# Truncating the singlet pairing vertex

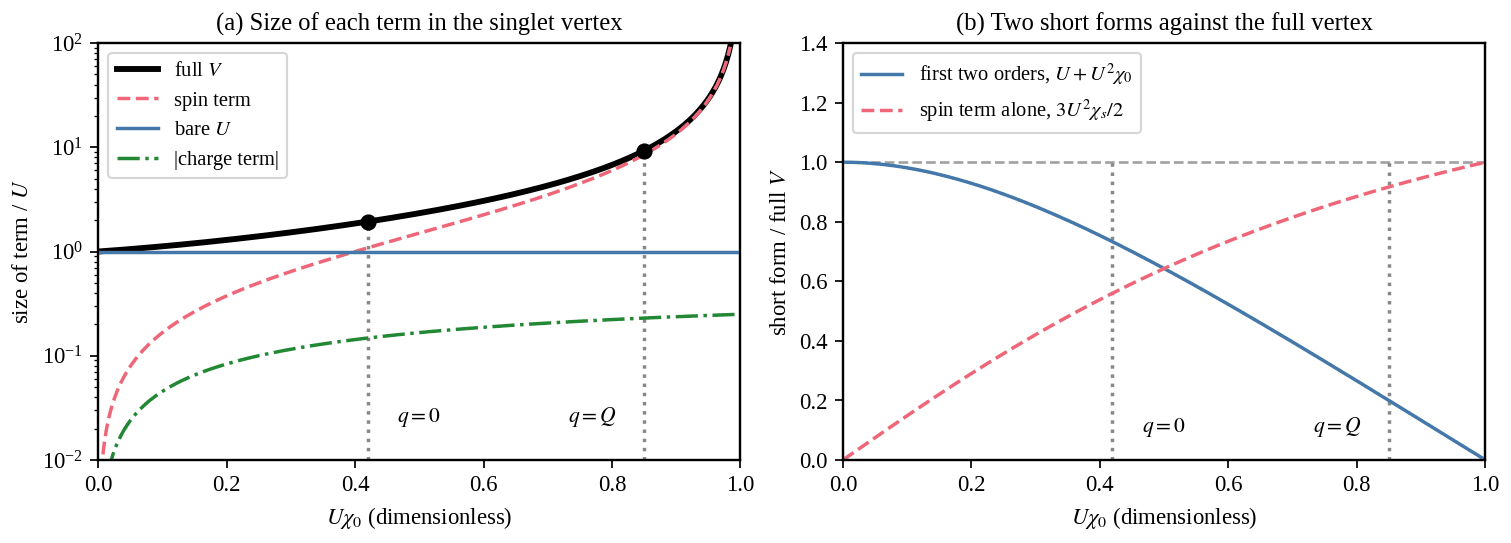

## Exercise

For even singlet gaps in the one-band Hubbard model with on-site repulsion $U$, summing static bubble chains and particle-hole ladders gives

$$V=U+\tfrac32U^2\chi_s-\tfrac12U^2\chi_c,\qquad \chi_{s,c}=\frac{\chi_0}{1\mp U\chi_0},$$

where $\chi_0(\mathbf q)$ is the bubble for one spin. The dotted lines mark zero transfer and the bubble's peak, $\mathbf Q=(\pi,\pi)/a$, for one choice of model parameters on a square lattice with lattice constant $a$.

1. For each short form in panel (b), find the range of $U\chi_0$ where it reproduces $V$ within 10%. Which marked transfers are covered?
2. A gap with opposite signs on two equal Fermi-surface patches joined by $\mathbf Q$ has a pairing eigenvalue proportional to $V(\mathbf Q)-V(0)$. How well does each short form give this difference?

## Solution

**1.** Draw a horizontal line at 0.9 in panel (b). The blue curve stays above it up to $U\chi_0\approx0.24$, the salmon curve from about 0.82 onwards. The peak falls just inside the second range; zero transfer falls in neither.

**2.** The black dots in panel (a) give

$$\frac{V(\mathbf Q)-V(0)}{U}\approx9.3-1.9=7.4.$$

The first two orders equal $U(1+U\chi_0)$, so their difference is just the spacing of the dotted lines, $0.85-0.42=0.43$. That is 6% of the full result.

The spin term alone omits two pieces. Bare $U$ is the same at both transfers and cancels. The charge term does not, but the green curve rises only from 0.15 to 0.23 between the lines. Omitting it makes the difference too large by $0.08/7.4\approx1\%$.

Now read the salmon curve in panel (b) at $q=0$: the form that gets the difference almost exactly misses a large part of $V$ there. The shortfall is bare $U$ minus the size of the charge term, $(1-0.15)U=0.85U$. Bare $U$ is thus large in the vertex but has no effect on this sign-changing gap. The charge term is a small correction to both.